\section*{Quarter-wave depth of focus at high aperture: which path error is the right one?}

\subsection*{Question}

An image is formed at vacuum wavelength $\lambda$ in a medium of refractive index $n$ by a cone of light of half-angle $\theta$, so that $\mathrm{NA}=n\sin\theta$. I want the defocus at which the axial and marginal rays differ by a quarter wave. For small angles I get $\pm n\lambda/(2\,\mathrm{NA}^2)$.

At high aperture I have two candidates for the path error at defocus $\delta$. One is $n\delta(1-\cos\theta)$. The other is $n\delta(1/\cos\theta-1)$, which I get from the length of the marginal ray between the two planes. They agree to order $\theta^2$ and then part. Which one belongs in the criterion, what limit follows, and what does it give for an EUV scanner at 13.5 nm and NA 0.33 in vacuum?

\subsection*{Answer}

The first candidate belongs in the criterion, and the limit is
\begin{equation}
|\delta|\le\delta_q=\frac{\lambda}{8\,n\sin^2(\theta/2)} .
\label{eq:result}
\end{equation}
The derivation below uses no small-angle step. It also shows where the second candidate goes wrong, how the small-angle formula comes out, and what a quarter wave does to two simple images.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item The image space is homogeneous, isotropic and lossless, with index $n$. The light is monochromatic with vacuum wavelength $\lambda$, its time factor is $e^{-i\omega t}$, and its wavenumber in the medium is $k=2\pi n/\lambda$.
\item The light travels towards positive $z$ in a cone about the $z$ axis. A ray in the cone makes an angle $\vartheta$ with the axis, where $0\le\vartheta\le\theta$ and $0<\theta<\pi/2$. The marginal ray has $\vartheta=\theta$.
\item There are no aberrations: at best focus, the origin $O$, all plane-wave components of the light from an axial object point are in phase.
\item Defocus means that the image is taken in the plane $z=\delta$ instead of $z=0$, while the light itself is unchanged. The displacement $\delta$ is measured in the medium of index $n$ and may have either sign.
\item The criterion is that the optical path error between the axial and the marginal ray has a magnitude of at most $\lambda/4$.
\end{enumerate}

\subsubsection*{Step 1: the path error of one ray}

A ray at polar angle $\vartheta$ and azimuth $\alpha$ stands for the plane wave
\begin{equation}
\exp\{ik[(x\cos\alpha+y\sin\alpha)\sin\vartheta+z\cos\vartheta]\}.
\label{eq:plane}
\end{equation}
The squares of its three direction cosines add up to 1, so it satisfies the Helmholtz equation with wavenumber $k$. Its phase at $O$ is zero for every direction, as premise 3 demands.

Going from the plane $z=0$ to the plane $z=\delta$ at fixed $x$ and $y$ multiplies this wave by $e^{ik\delta\cos\vartheta}$. Split off the factor that belongs to the axial wave:
\begin{equation}
e^{ik\delta\cos\vartheta}=e^{ik\delta}\,e^{-ik\delta(1-\cos\vartheta)} .
\label{eq:factor}
\end{equation}
The first factor on the right is common to all directions and drops out of every intensity. The second factor is the effect of defocus. It contains neither $x$ nor $y$, so the same phase error applies to the component at every point of the image plane.

A phase $\Phi$ corresponds to an optical path $\lambda\Phi/(2\pi)$. Let $W(\vartheta)$ be the optical path of the axial wave minus that of the wave at angle $\vartheta$, both taken from $O$ to the point $(0,0,\delta)$. With $k=2\pi n/\lambda$,
\begin{equation}
W(\vartheta)=\frac{\lambda}{2\pi}\,k\delta(1-\cos\vartheta)=n\delta(1-\cos\vartheta).
\label{eq:W}
\end{equation}

\subsubsection*{Step 2: the same result from distances}

The path error can also be found with a ruler. Draw a sphere of radius $\rho>|\delta|$ about $O$, on the side from which the light comes. By premise 3 it is a surface of equal phase for the converging wave in the ray picture. The axial ray crosses it at $(0,0,-\rho)$, and a ray at angle $\vartheta$ crosses it at $(-\rho\sin\vartheta,0,-\rho\cos\vartheta)$.

The distances from these two points to the defocused point $(0,0,\delta)$ are
\begin{equation}
d_0=\rho+\delta,\qquad
d_\vartheta=\sqrt{\rho^2+2\rho\delta\cos\vartheta+\delta^2}.
\label{eq:dist}
\end{equation}
Multiply and divide their difference by their sum. Since $d_0^2-d_\vartheta^2=2\rho\delta(1-\cos\vartheta)$,
\begin{equation}
n(d_0-d_\vartheta)=\frac{2n\rho\,\delta(1-\cos\vartheta)}{\rho+\delta+\sqrt{\rho^2+2\rho\delta\cos\vartheta+\delta^2}} .
\label{eq:ruler}
\end{equation}
For $\rho\to\infty$ the denominator divided by $\rho$ tends to 2, and the right-hand side tends to $n\delta(1-\cos\vartheta)$. This is \eqref{eq:W} again. The limit of a distant sphere turns the wavelets arriving from it into the plane waves of step 1.

\subsubsection*{Step 3: why the length of the marginal ray misleads}

The marginal ray through $O$ meets the plane $z=\delta$ at the lateral position $x=\delta\tan\theta$. Its length from $O$ to that place is $\delta/\cos\theta$. The axial ray meets the plane at $x=0$. The difference $n\delta(1/\cos\theta-1)$ therefore compares phases at two different points, whereas interference takes place between waves at one point.

To bring the marginal wave back to $x=0$, follow its phase along the plane. By \eqref{eq:plane} the phase changes by $k\sin\theta$ per unit of $x$, so moving back by $\delta\tan\theta$ removes an optical path $n\delta\tan\theta\sin\theta$. What remains is
\begin{equation}
n\delta\left(\frac{1}{\cos\theta}-\tan\theta\sin\theta\right)
=n\delta\,\frac{1-\sin^2\theta}{\cos\theta}=n\delta\cos\theta .
\label{eq:repair}
\end{equation}
Subtracting this from the axial path $n\delta$ gives $n\delta(1-\cos\theta)$. Once the lateral step is included, your second candidate turns into the first.

\subsubsection*{Step 4: the quarter-wave limit}

The half-angle identity $1-\cos\vartheta=2\sin^2(\vartheta/2)$ turns \eqref{eq:W} into
\begin{equation}
|W(\vartheta)|=2n|\delta|\sin^2(\vartheta/2).
\label{eq:half}
\end{equation}
For $\delta\ne0$ its derivative with respect to $\vartheta$ is $n|\delta|\sin\vartheta$, which is positive for $0<\vartheta\le\theta$. The magnitude of the error thus grows from zero on the axis to its largest value at the marginal ray. A bound on the marginal ray is at the same time a bound on the whole cone, and the spread of path errors over the cone equals $|W(\theta)|$.

Premise 5 now reads
\begin{equation}
2n|\delta|\sin^2(\theta/2)\le\frac{\lambda}{4}.
\label{eq:criterion}
\end{equation}
Division by the positive number $2n\sin^2(\theta/2)$ gives \eqref{eq:result}. Both signs of $\delta$ are allowed, so the full range between the two limits is $2\delta_q$.

\subsubsection*{Step 5: the limit in terms of NA}

Since $\theta<\pi/2$, the cosine is positive, and $n\cos\theta=\sqrt{n^2-\mathrm{NA}^2}$. With $2n\sin^2(\theta/2)=n-n\cos\theta$ the limit becomes
\begin{equation}
\delta_q=\frac{\lambda}{4\left(n-\sqrt{n^2-\mathrm{NA}^2}\right)}
=\frac{\lambda\left(n+\sqrt{n^2-\mathrm{NA}^2}\right)}{4\,\mathrm{NA}^2}.
\label{eq:NA}
\end{equation}
The second form follows on multiplying numerator and denominator by $n+\sqrt{n^2-\mathrm{NA}^2}$.

For $\mathrm{NA}/n\to0$ the square root tends to $n$, and the leading form of the limit is your small-angle formula,
\begin{equation}
\delta_p=\frac{n\lambda}{2\,\mathrm{NA}^2}.
\label{eq:paraxial}
\end{equation}
The two can be compared at any aperture. Dividing \eqref{eq:NA} by \eqref{eq:paraxial} gives
\begin{equation}
\frac{\delta_q}{\delta_p}=\frac{1+\cos\theta}{2}=\cos^2(\theta/2),
\qquad
\frac{\delta_p-\delta_q}{\delta_q}=\tan^2(\theta/2).
\label{eq:ratio}
\end{equation}
The small-angle formula therefore overstates the quarter-wave limit at every nonzero aperture, by the fraction $\tan^2(\theta/2)$.

Both path errors of the question lead to the small-angle limit at low aperture, but as the aperture grows the limit from the length of the marginal ray falls well below the correct one. The figure shows the two quarter-wave limits, each divided by $\delta_p$, against $\mathrm{NA}/n=\sin\theta$. At fixed $\mathrm{NA}/n$ these ratios do not depend on $\lambda$ or $n$.

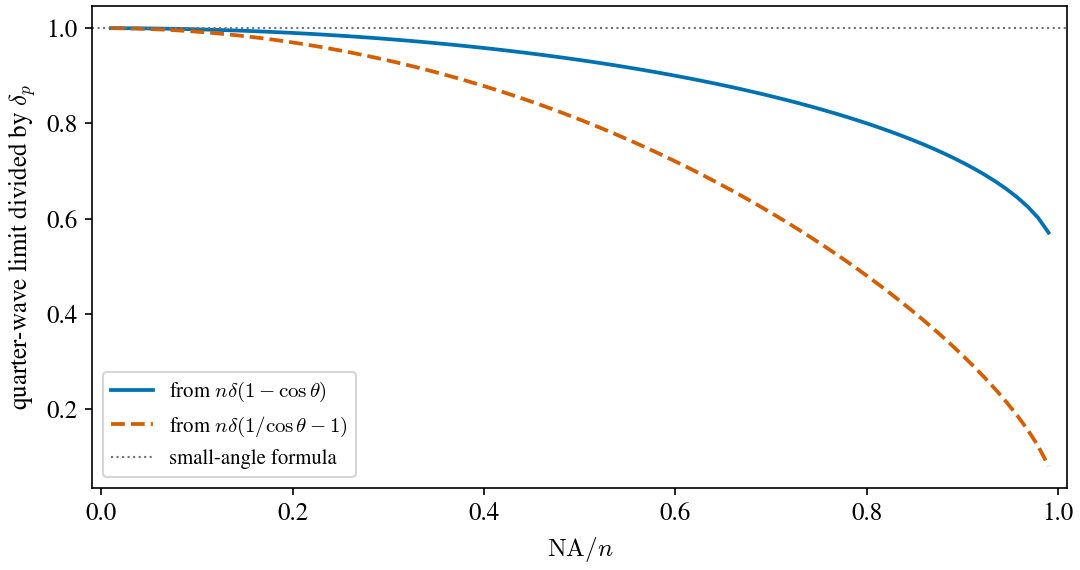

The reason is visible in the path error written with $s=\sin\vartheta$:
\begin{equation}
W=n\delta\left(1-\sqrt{1-s^2}\right)=n\delta\left(\frac{s^2}{2}+\frac{s^4}{8}+\dots\right).
\label{eq:series}
\end{equation}
The small-angle formula keeps the term in $s^2$. The binomial series gives positive coefficients for all the later terms, so each of them adds to the path error, and the quarter wave is reached at a smaller defocus.

\subsubsection*{Step 6: where the index sits}

In \eqref{eq:result} the index stands in the denominator, and in \eqref{eq:paraxial} it stands in the numerator. The two statements hold different things fixed. At fixed angle $\theta$, a larger $n$ shortens the wavelength in the medium, and $\delta_q$ falls as $1/n$. At fixed NA, a larger $n$ makes the cone narrower, and by \eqref{eq:NA} $\delta_q$ rises.

For $0<\mathrm{NA}<1$ the gain over vacuum at the same NA can be bounded. If $n>1$, then $\sqrt{n^2-\mathrm{NA}^2}>n\sqrt{1-\mathrm{NA}^2}$, and hence
\begin{equation}
\frac{\delta_q(n)}{\delta_q(1)}=\frac{n+\sqrt{n^2-\mathrm{NA}^2}}{1+\sqrt{1-\mathrm{NA}^2}}>n .
\label{eq:immersion}
\end{equation}
Immersion at constant NA and constant vacuum wavelength thus lengthens the quarter-wave range by more than the factor $n$ that the small-angle formula gives.

\subsubsection*{Step 7: what a quarter wave does to an image}

Let $\Phi$ be the phase $k\delta$ that the axial wave gains from $O$ to $(0,0,\delta)$, minus the phase $k\delta\cos\theta$ that the marginal wave gains between the same points. From \eqref{eq:W} and \eqref{eq:result},
\begin{equation}
\Phi=k\delta(1-\cos\theta)=\frac{\pi}{2}\,\frac{\delta}{\delta_q}.
\label{eq:Phi}
\end{equation}
At the limit, $\Phi=\pm\pi/2$. Two images show what this phase means.

\textbf{A grating at the edge of the aperture.} Let three mutually coherent plane waves form the image: a zeroth order along the axis with real amplitude $a_0$, and two first orders at $\pm\theta$ in the $xz$ plane, each with real amplitude $a_1$. Both amplitudes are nonzero. The electric field points along $y$, parallel to the lines, so the three fields are parallel and add as scalars. With $q=k\sin\theta=2\pi\,\mathrm{NA}/\lambda$, the field in the plane $z=\delta$ is
\begin{equation}
E(x)=e^{ik\delta}\left[a_0+2a_1e^{-i\Phi}\cos qx\right].
\label{eq:field}
\end{equation}
Its squared magnitude is
\begin{equation}
|E|^2=a_0^2+4a_0a_1\cos\Phi\cos qx+4a_1^2\cos^2qx .
\label{eq:grating}
\end{equation}
The middle term carries the period $2\pi/q=\lambda/\mathrm{NA}$ of the grating image. Defocus multiplies it by $\cos\Phi$, which is zero at $\delta=\pm\delta_q$. What is left is $a_0^2+2a_1^2+2a_1^2\cos2qx$, a pattern of half the period. For this grating the quarter-wave limit is the defocus at which the component with the intended period vanishes.

\textbf{A point image.} Now let a scalar wave fill the cone with equal amplitude per unit solid angle. The field at the axial point $(0,0,\delta)$ is proportional to the integral of $e^{ik\delta\cos\vartheta}\sin\vartheta$ over $\vartheta$ from 0 to $\theta$. Substitute $v=(1-\cos\vartheta)/(1-\cos\theta)$, which runs from 0 to 1 and has $dv$ proportional to $\sin\vartheta\,d\vartheta$. Relative to best focus, the squared magnitude is
\begin{equation}
\frac{I(\delta)}{I(0)}=\left|\int_0^1e^{-i\Phi v}\,dv\right|^2
=\left[\frac{\sin(\Phi/2)}{\Phi/2}\right]^2 .
\label{eq:axis}
\end{equation}
At $\Phi=\pm\pi/2$ this equals $8/\pi^2$, or 0.811.

The same quarter wave removes the fundamental of the first image and leaves most of the axial intensity of the second. In the grating, the first orders carry the full marginal phase. In the point image, the phases are spread evenly between zero and $\Phi$. The criterion fixes a phase, and its effect on the image depends on how the light fills the cone.

\subsubsection*{Numerical illustration: EUV at 13.5 nm and NA 0.33}

In vacuum $n=1$, so $\sin\theta=0.33$. This gives
\begin{equation}
\theta=19.27^\circ,\qquad
1-\cos\theta=2\sin^2(\theta/2)=0.056019.
\label{eq:angle}
\end{equation}
With $\lambda=13.5\,\mathrm{nm}$, the limit \eqref{eq:result} is
\begin{equation}
\delta_q=\frac{\lambda}{8\sin^2(\theta/2)}=60.25\ \mathrm{nm}.
\label{eq:number}
\end{equation}
The quarter-wave range is therefore $\pm60.25$ nm about best focus, or 120.5 nm in total. As a check, $\delta_q(1-\cos\theta)$ comes to 3.375 nm, which is $\lambda/4$.

The small-angle formula \eqref{eq:paraxial} gives $\pm61.98$ nm. It is too large by 2.9\%, in agreement with \eqref{eq:ratio}. For the three-wave grating of step 7, whose image period here is $\lambda/\mathrm{NA}=40.9$ nm, the component with that period vanishes at a defocus of $\pm60.25$ nm.